Dear colleague,

Random errors in the period of a long, lattice-matched InGaAs/InAlAs quantum cascade stack broaden each X-ray satellite by an amount that grows as the square of its order. If successive periods have independent Gaussian errors of standard deviation $\sigma$, and each error is a whole number of lattice planes, then satellite $n$ about the average Bragg peak acquires a Lorentzian profile whose full width at half maximum (FWHM) in the scattering vector $q$ is
\begin{equation}\label{eq:result}
\Gamma_n=\frac{(2\pi n)^2\sigma^2}{\Lambda^3}.
\end{equation}
Here $\Lambda$ is the mean period, $\sigma$ is a length, and $\Gamma_n$ is taken to be small compared with the satellite spacing $2\pi/\Lambda$ and large compared with the inverse thickness of the stack. I will derive this for you twice, first by summing amplitudes period by period and then from a diffusion equation for the phase of the composition modulation. After that I will set out what each route assumes.

\section*{Model and conventions}

My model stack is lattice matched: the InGaAs wells and the InAlAs barriers share one plane spacing $d$ along the growth direction, a plane meaning one monolayer. Plane $p$ lies at $z=pd$ and scatters with amplitude $f_p$, which I treat as independent of $q$ over the scan. The scattering vector is normal to the planes and has magnitude $q=(4\pi/\lambda)\sin\theta$, where $\lambda$ is the wavelength and $2\theta$ the scattering angle. A small width $\Gamma$ in $q$ is therefore a width $\lambda\Gamma/(4\pi\cos\theta)$ in $\theta$ on your symmetric scan.

The average Bragg peak lies at $G=2\pi h/d$, with $h$ a positive integer, and I measure the distance from it by $\kappa=q-G$. Since $e^{iGpd}=1$, the kinematical amplitude is
\begin{equation}\label{eq:amp}
A=\sum_p f_p\,e^{iqpd}=\sum_p f_p\,e^{i\kappa pd}.
\end{equation}
An added plane thus changes the phase of everything above it by $\kappa d$, modulo $2\pi$. This is why the order $n$ is counted from the Bragg peak and not from $q=0$.

The stack has $N$ periods, numbered $j=0,\dots,N-1$. Period $j$ contains $m_j$ planes, and the $m_j$ are independent integers with probabilities
\begin{equation}\label{eq:prob}
w(m)\propto\exp\left[-\frac{(m-M)^2}{2s^2}\right],
\qquad \Lambda=Md,\qquad \sigma=sd.
\end{equation}
I take $1\le s\ll M$; the number $M$ need not be an integer. Each period starts where the previous one ends, so the errors accumulate, and period $j$ begins at
\begin{equation}\label{eq:zj}
z_j=j\Lambda+u_j,\qquad u_j=\sum_{a=0}^{j-1}\left(m_a d-\Lambda\right).
\end{equation}
The quantity sought is the mean intensity per period, $I(\kappa)=\langle|A|^2\rangle/N$, where the brackets average over all sequences of errors. Satellite $n\neq0$ is the line near $\kappa_n=2\pi n/\Lambda$, and its intrinsic width is its FWHM in the limit of large $N$.

\section*{First route: a sum over periods}

Let the error of each period be taken up by its last InGaAs well, so that the pattern of barriers is the same in all periods. Write $f_p=f_w+(f_p-f_w)$, where $f_w$ is the amplitude of a well plane. The uniform part $f_w$ gives a geometric series whose modulus is at most $|f_w|/|\sin(\kappa d/2)|$. At a satellite this bound does not grow with $N$, so the uniform part drops out of $I$ for large $N$. The remainder vanishes outside the barriers, whose planes have amplitude $f_b$, and it factorises:
\begin{equation}\label{eq:factor}
A=F(\kappa)\sum_{j=0}^{N-1}e^{i\kappa z_j},
\qquad
F(\kappa)=(f_b-f_w)\sum_{p\ \mathrm{in\ barriers}}e^{i\kappa pd}.
\end{equation}
The sum in $F$ runs over the barrier planes of one period, counted from the start of that period.

The mean of $|A|^2$ is $|F|^2$ times the sum of $\langle e^{i\kappa(z_{j'}-z_j)}\rangle$ over all pairs $j,j'$. The $N$ pairs with $j'=j$ each give one. For $j'-j=r>0$, the distance $z_{j'}-z_j$ is the sum of $r$ independent period lengths, so the average is a product of $r$ equal factors, $\varphi^r$, with
\begin{equation}\label{eq:phidef}
\varphi=\langle e^{i\kappa md}\rangle=\sum_m w(m)\,e^{i\kappa md}.
\end{equation}
There are $N-r$ such pairs, and the pairs with $j'<j$ give the complex conjugates. Hence $I=|F|^2S_N$, with the interference function
\begin{equation}\label{eq:series}
S_N=1+2\,\mathrm{Re}\sum_{r=1}^{N-1}\left(1-\frac{r}{N}\right)\varphi^r .
\end{equation}
The finite geometric series and its derivative with respect to $\varphi$ sum this to
\begin{equation}\label{eq:SN}
S_N=\mathrm{Re}\,\frac{1+\varphi}{1-\varphi}
-\frac{2}{N}\,\mathrm{Re}\,\frac{\varphi\,(1-\varphi^N)}{(1-\varphi)^2}.
\end{equation}

To evaluate $\varphi$ for the integer distribution \eqref{eq:prob}, put $x=\kappa d$ and use the Poisson summation formula:
\begin{equation}\label{eq:poisson}
\sum_m e^{-(m-M)^2/2s^2}\,e^{ixm}
=s\sqrt{2\pi}\sum_k e^{i(x-2\pi k)M-s^2(x-2\pi k)^2/2}.
\end{equation}
Both sums run over all integers, and the same expression at $x=0$ normalises $w$. The modulus of term $k$ relative to term zero is $\exp[-2\pi s^2k(\pi k-x)]$. For $|x|\le\pi/2$, that is for orders $|n|\le M/4$, this is at most $\exp(-\pi^2s^2k^2)$. With $s\ge1$ I drop the terms $k\neq0$, which leaves
\begin{equation}\label{eq:phi}
\varphi=e^{i\kappa\Lambda-\gamma},\qquad \gamma=\frac{\kappa^2\sigma^2}{2}.
\end{equation}
To this accuracy $\Lambda$ and $\sigma^2$ are the mean and the variance of the period length.

For $\kappa\neq0$ we have $|\varphi|<1$, so the second term of \eqref{eq:SN} vanishes as $N\to\infty$. The first term is
\begin{equation}\label{eq:Sinf}
S_\infty=\frac{1-|\varphi|^2}{|1-\varphi|^2}
=\frac{\sinh\gamma}{\cosh\gamma-\cos\kappa\Lambda}.
\end{equation}
For small $\gamma$ the denominator is nearly zero at $\kappa=\kappa_n$, and these are the satellites. Near one of them introduce
\begin{equation}\label{eq:gamman}
t=\Lambda(\kappa-\kappa_n),\qquad
\gamma_n=\frac{\kappa_n^2\sigma^2}{2}=\frac{2\pi^2n^2\sigma^2}{\Lambda^2},
\end{equation}
and suppose that $\gamma_n\ll1$. The line then occupies a range of $t$ of order $\gamma_n$. Since $\gamma=\gamma_n(1+t/2\pi n)^2$, the fractional change of $\gamma$ between $t=0$ and $|t|=\gamma_n$ is $\gamma_n/(\pi|n|)$ to first order, so I hold $\gamma$ at $\gamma_n$. The planes that make up $F$ span less than one period, so their relative phases change by less than $|t|$ across the line. I therefore hold $F$ at $F(\kappa_n)$, provided that this value is not close to a zero of $F$.

The function \eqref{eq:Sinf} now falls to half its peak value where $1-\cos t=\cosh\gamma_n-1$, that is, where $|\sin(t/2)|=\sinh(\gamma_n/2)$. Its FWHM in $q$ is
\begin{equation}\label{eq:Winf}
W_\infty=\frac{4}{\Lambda}\arcsin\left(\sinh\frac{\gamma_n}{2}\right)
=\frac{2\gamma_n}{\Lambda}\left(1+\frac{\gamma_n^2}{12}+\dots\right).
\end{equation}
For the shape, expand the numerator and the denominator of \eqref{eq:Sinf} to lowest order in $\gamma_n$ and $t$. This gives $S_\infty\simeq2\gamma_n/(\gamma_n^2+t^2)$, or
\begin{equation}\label{eq:lor1}
I(\kappa)\simeq\frac{|F(\kappa_n)|^2}{\Lambda}\,
\frac{\Gamma_n}{(\kappa-\kappa_n)^2+(\Gamma_n/2)^2},
\qquad \Gamma_n=\frac{2\gamma_n}{\Lambda}.
\end{equation}
Inserting \eqref{eq:gamman} gives \eqref{eq:result}. The ratio of the width to the satellite spacing is $\gamma_n/\pi$, so the condition $\gamma_n\ll1$ is the condition of small broadening.

\section*{Second route: diffusion of the modulation phase}

This time I do not divide the amplitude into contributions from periods. I describe the stack as a composition wave whose phase wanders with height, find the correlation function of that wave from a differential equation, and take its spectrum. Of the errors I use their independence, their zero mean and their variance $\sigma^2$.

Let each period be a uniformly stretched copy of one profile, sampled on the lattice planes, so that $f_p=f(pd)$ with
\begin{equation}\label{eq:profile}
f(z)=\sum_n c_n\,e^{-in\psi(z)}.
\end{equation}
The phase $\psi$ rises linearly by $2\pi$ across each period, whatever the length of that period, and so $\psi(z_j)=2\pi j$. I restrict the harmonics to $|n|<M/2$, so that sampling on the planes does not bring two of them to the same $\kappa$. Separate the mean advance of the phase by writing $\psi(z)=2\pi z/\Lambda-\chi(z)$. Then \eqref{eq:zj} and \eqref{eq:profile} give
\begin{equation}\label{eq:chi}
\chi(z_j)=\frac{2\pi u_j}{\Lambda},\qquad
f(z)=\sum_n c_n\,e^{-i\kappa_n z}\,e^{in\chi(z)}.
\end{equation}
All harmonics share the one random phase $\chi$, and harmonic $n$ carries it multiplied by $n$.

Consider a step in height $\ell\gg\Lambda$. It contains $\nu=\ell/\Lambda$ periods, apart from a fluctuation of standard deviation $\sigma\sqrt{\nu}/\Lambda$. Relative to $\nu$ this fluctuation is $\sigma/(\Lambda\sqrt{\nu})\ll1$, so I use the mean number of periods in computing the variance. The change $\Delta\chi$ over the step is $2\pi/\Lambda$ times a sum of $\nu$ independent errors. Their means vanish and their variances add:
\begin{equation}\label{eq:D}
\langle\Delta\chi\rangle=0,\qquad
\langle\Delta\chi^2\rangle=\left(\frac{2\pi}{\Lambda}\right)^2\sigma^2\,\frac{\ell}{\Lambda}
\equiv2D\ell,\qquad
D=\frac{2\pi^2\sigma^2}{\Lambda^3}.
\end{equation}
Two of the three powers of $\Lambda$ convert a length error into a phase error, and the third counts the errors per unit height.

Let $P(\xi,L)$ be the probability density of the phase change $\xi=\chi(z+L)-\chi(z)$ over a distance $L\ge0$. Successive steps have at most one of their many periods in common, and I treat them as independent. The density after one more step is then the previous density shifted by $\Delta\chi$ and averaged:
\begin{equation}\label{eq:CK}
P(\xi,L+\ell)=\langle P(\xi-\Delta\chi,L)\rangle
=P(\xi,L)+D\ell\,\frac{\partial^2P}{\partial\xi^2}+\dots
\end{equation}
We shall need the Fourier component of $P$ that belongs to $e^{in\xi}$. For that component each further derivative in the Taylor series brings another factor $n\Delta\chi$, whose mean square is $2n^2D\ell$. I drop the higher terms, and so must choose the step such that
\begin{equation}\label{eq:scales}
\Lambda\ll\ell\ll\frac{1}{n^2D}.
\end{equation}
Such a step exists when $n^2D\Lambda\ll1$. The difference in $L$ can then be replaced by a derivative, and \eqref{eq:CK} becomes the diffusion equation
\begin{equation}\label{eq:diff}
\frac{\partial P}{\partial L}=D\,\frac{\partial^2P}{\partial\xi^2},
\qquad P(\xi,0)=\delta(\xi).
\end{equation}

The coherence of harmonic $n$ over the distance $L$ is $C_n(L)=\int P(\xi,L)\,e^{in\xi}\,d\xi$. Multiply \eqref{eq:diff} by $e^{in\xi}$ and integrate twice by parts, with $P$ and its slope vanishing at infinity. The result is
\begin{equation}\label{eq:C}
\frac{dC_n}{dL}=-n^2D\,C_n,\qquad C_n(L)=e^{-n^2D|L|}.
\end{equation}
The solution uses $C_n(0)=1$, and it extends to negative $L$ because exchanging the two heights conjugates $C_n$. The harmonic loses its phase over a distance $1/(n^2D)$, which by \eqref{eq:scales} contains many steps.

Now form $\langle f(z+L)f^*(z)\rangle$ from \eqref{eq:chi}. A cross term between harmonics $n\neq n'$ depends on $z$ through $e^{-i(\kappa_n-\kappa_{n'})z}\,C_{n-n'}(z)$, because $\chi(0)=0$. This is a damped oscillation, whose sum over the stack stays bounded as $N$ grows. The terms with $n=n'$ do not depend on $z$, and their sum grows as the number of planes, $NM$. Averaged over a long stack, the correlation function is therefore
\begin{equation}\label{eq:K}
K(L)=\sum_n|c_n|^2\,e^{-i\kappa_nL}\,e^{-n^2D|L|}.
\end{equation}

By the Wiener--Khinchin theorem, the mean intensity per plane of a long stationary sequence is the Fourier sum of its correlation function. With $M$ planes per period,
\begin{equation}\label{eq:WK}
I(\kappa)=M\sum_p K(pd)\,e^{i\kappa pd}.
\end{equation}
Each harmonic gives a line at its own $\kappa_n$, and $n^2D\Lambda\ll1$ makes that line narrow compared with the spacing. Near $\kappa_n$ I keep harmonic $n$, provided that $c_n$ is not small beside the other coefficients. Because $n^2Dd\ll1$ and $|\kappa-\kappa_n|d\ll1$, the summand changes little from plane to plane, and the sum becomes an integral:
\begin{equation}\label{eq:lor2}
I(\kappa)\simeq\frac{M|c_n|^2}{d}\int_{-\infty}^{\infty}
e^{i(\kappa-\kappa_n)L-n^2D|L|}\,dL
=\frac{|Mc_n|^2}{\Lambda}\,\frac{2n^2D}{(\kappa-\kappa_n)^2+(n^2D)^2}.
\end{equation}
This is a Lorentzian of FWHM
\begin{equation}\label{eq:result2}
\Gamma_n=2n^2D=\frac{(2\pi n)^2\sigma^2}{\Lambda^3},
\end{equation}
which is again \eqref{eq:result}. The harmonic $n=0$ carries no random phase, so the average Bragg peak is not broadened.

The two routes agree in strength as well as in width. For an error-free period with an integer number $M$ of planes, summing $f(pd)\,e^{i\kappa_npd}$ over the period gives $Mc_n$. The uniform part $f_w$ contributes nothing to this sum for $n\neq0$, so $Mc_n=F(\kappa_n)$, and \eqref{eq:lor1} and \eqref{eq:lor2} are the same function. Its area, $2\pi|F(\kappa_n)|^2/\Lambda$, does not contain $\sigma$: at this order the errors lower and widen a satellite at constant integrated intensity.

\section*{What each route assumes}

\paragraph{Premises of both routes.}
Both start from \eqref{eq:amp}, and so assume single scattering, with no absorption, refraction, substrate wave or instrumental broadening. Both compute a mean over sequences of errors. Your scan equals this mean if the beam adds the intensities of many laterally uniform columns with independent sequences. If one sequence extends over the whole footprint, the formulas give the expectation over many stacks and not the curve of that particular stack.

Both assume that the errors are independent from period to period and accumulate. This enters the first route in the factor $\varphi^r$ and the second in the addition of variances. Suppose instead that each period boundary were displaced independently from its ideal site. The modulus of $\langle e^{i\kappa(z_{j'}-z_j)}\rangle$ would then be the same for all $j'\neq j$, the correlation would not decay with distance, and the satellites would acquire no intrinsic width.

Both assume that the errors leave every plane on the lattice $z=pd$, which allowed $q$ to be replaced by $\kappa$. For continuous Gaussian displacements of all the material above each error, the interference function would have $\gamma=q^2\sigma^2/2$. At $q=G$ this equals $2\pi^2h^2s^2$, which is at least $2\pi^2$ for $s\ge1$. The condition of small broadening would then fail at the average peak itself.

Both assume that the added planes have the average spacing. To see what this premise does, let the well that takes up the error have spacing $d_w$, and let $d=\Lambda/M$ be the mean spacing of the stack. A period then has length $\Lambda+(m-M)d_w$. With $G_w=2\pi h/d_w$, its phase factor is $e^{i\kappa\Lambda}\,e^{i(q-G_w)(m-M)d_w}$. The average leading to \eqref{eq:phi} now gives $\gamma=(q-G_w)^2\sigma^2/2$, with $\sigma=sd_w$. The peaks of the interference function stay at $\kappa_n$, and their widths become
\begin{equation}\label{eq:strain}
\Gamma_n=\frac{(2\pi)^2(n-n_0)^2\sigma^2}{\Lambda^3},\qquad
n_0=h\Lambda\left(\frac{1}{d_w}-\frac{1}{d}\right).
\end{equation}
For a strained stack you can therefore use \eqref{eq:result} at orders $|n|\gg|n_0|$.

\paragraph{Premises of the first route.}
The first route assumes a rigid pattern of barriers, with the whole error in one well. That well must be many times $\sigma$ thick, because I ignored the tail of \eqref{eq:prob} in which its thickness would be negative. Given this structure, \eqref{eq:SN} holds for any $N$ and any distribution of the integers $m_j$. The Gaussian form, with $s\ge1$ and $|n|\le M/4$, enters at \eqref{eq:phi}. For another distribution with the same mean and variance, the cumulant expansion of $\ln\varphi$ still begins with $i\kappa\Lambda-\kappa^2\sigma^2/2$. The result \eqref{eq:result} therefore survives whenever the higher terms of that expansion are small beside $\gamma_n$.

This route also shows how long the stack must be. At the centre of a line, the second term of \eqref{eq:SN} removes the fraction $(1-e^{-N\gamma_n})/(N\sinh\gamma_n)$ of the first, so the limit of large $N$ requires $N\gamma_n\gg1$. Together with $\gamma_n\ll1$ this defines a window of orders,
\begin{equation}\label{eq:window}
\frac{\Lambda}{\pi\sigma\sqrt{2N}}\ll|n|\ll\frac{\Lambda}{\pi\sigma\sqrt{2}}.
\end{equation}
Inside it we may drop $\varphi^N$ and put $1-\varphi\simeq\gamma_n-it$. With $\tau=t/\gamma_n$ and $\epsilon=1/(N\gamma_n)$, equation \eqref{eq:SN} becomes
\begin{equation}\label{eq:finite}
S_N\simeq\frac{2}{\gamma_n}\left[\frac{1}{1+\tau^2}
-\epsilon\,\frac{1-\tau^2}{(1+\tau^2)^2}\right].
\end{equation}
The peak is lowered by the factor $1-\epsilon$. The correction vanishes at $\tau=1$, where the first term in the bracket has slope $-1/2$. To first order the half-maximum point thus moves to $\tau=1+\epsilon$, and the FWHM for a finite stack is
\begin{equation}\label{eq:offset}
W_N\simeq\Gamma_n+\frac{2}{N\Lambda}.
\end{equation}

\paragraph{Premises of the second route.}
The second route assumes that each error stretches its period uniformly, and that the profile has no harmonics at or beyond $M/2$. It uses the first two moments of the errors and drops the higher terms of \eqref{eq:CK}. It needs small broadening from the start, since $n^2D\Lambda=\gamma_n$ and the step \eqref{eq:scales} does not exist unless $\gamma_n\ll1$. It also needs a stack much thicker than the decay length, $N\Lambda\gg1/(n^2D)$, which is $N\gamma_n\gg1$. It thus works in the same window \eqref{eq:window}, but it yields neither the correction in \eqref{eq:Winf} nor the one in \eqref{eq:offset}. The agreement of the routes shows that, within the window, an error placed in one well and an error spread over the period give the same width.

\paragraph{The premises in a model cascade stack.}
Take as assumed parameters $d=0.3$~nm, $M=200$, $s=1$ and $N=50$, so that $\Lambda=60$~nm and $\sigma=0.300$~nm. The numbers that follow belong to this model. The two bounds in \eqref{eq:window} are 6.37 and 45.0. The table compares $\Gamma_n$ from \eqref{eq:result}, $W_\infty$ from the arcsine in \eqref{eq:Winf}, and the FWHM $W_N$ found numerically from \eqref{eq:SN} with $\gamma$ held at $\gamma_n$. All three widths are in $\mu\mathrm{m}^{-1}$.

\begin{center}
\begin{tabular}{rccccc}
\hline
$n$ & $\gamma_n$ & $N\gamma_n$ & $\Gamma_n$ & $W_\infty$ & $W_N$ \\
\hline
5 & 0.0123 & 0.617 & 0.411 & 0.411 & 2.05 \\
10 & 0.0493 & 2.47 & 1.64 & 1.65 & 2.81 \\
15 & 0.111 & 5.55 & 3.70 & 3.70 & 4.58 \\
20 & 0.197 & 9.87 & 6.58 & 6.60 & 7.39 \\
\hline
\end{tabular}
\end{center}

At $n=5$, below the window, $W_N$ is 4.99 times the intrinsic width. At $n=20$ the ratio is 1.12, while $W_\infty$ exceeds $\Gamma_n$ by 0.33\%, so the finite length of the stack is the larger of these two corrections. If you read $\sigma$ from $W_N$ at this order with \eqref{eq:result} alone, you obtain 0.318~nm. If you first subtract $2/(N\Lambda)=0.667~\mu\mathrm{m}^{-1}$, as \eqref{eq:offset} prescribes, you obtain 0.303~nm, against the 0.300~nm put into the model. Finally, with an assumed well spacing 0.5\% above the mean and the reflection $h=2$, equation \eqref{eq:strain} gives $n_0=-1.99$, so the intrinsic widths at $n$ and $-n$ differ.

The window \eqref{eq:window} limits the orders at which you can use \eqref{eq:result}, and the figure shows this for the lattice-matched model ($\Lambda=60$~nm, $\sigma=0.300$~nm, $N=50$) by plotting the three widths of the table and the estimate \eqref{eq:offset} against $n$, treated as continuous, with $\gamma$ held at $\gamma_n$. Below the window, whose bounds are the vertical lines, $W_N$ levels off at a value set by the thickness of the stack, while inside it $W_N$ approaches $\Gamma_n+2/(N\Lambda)$. Only towards the upper bound does $W_\infty$ rise visibly above the $n^2$ law.

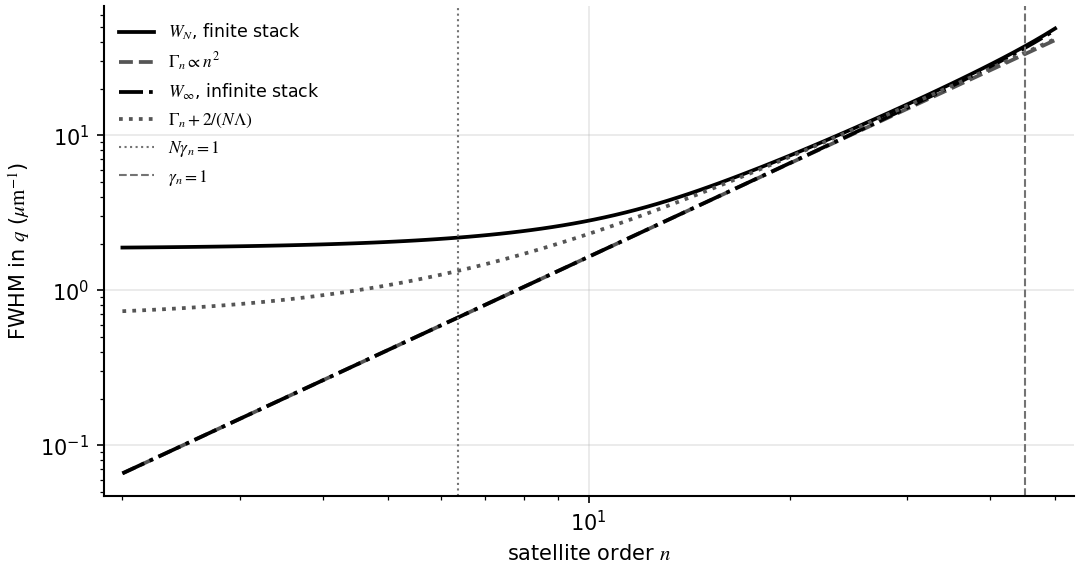

With best regards.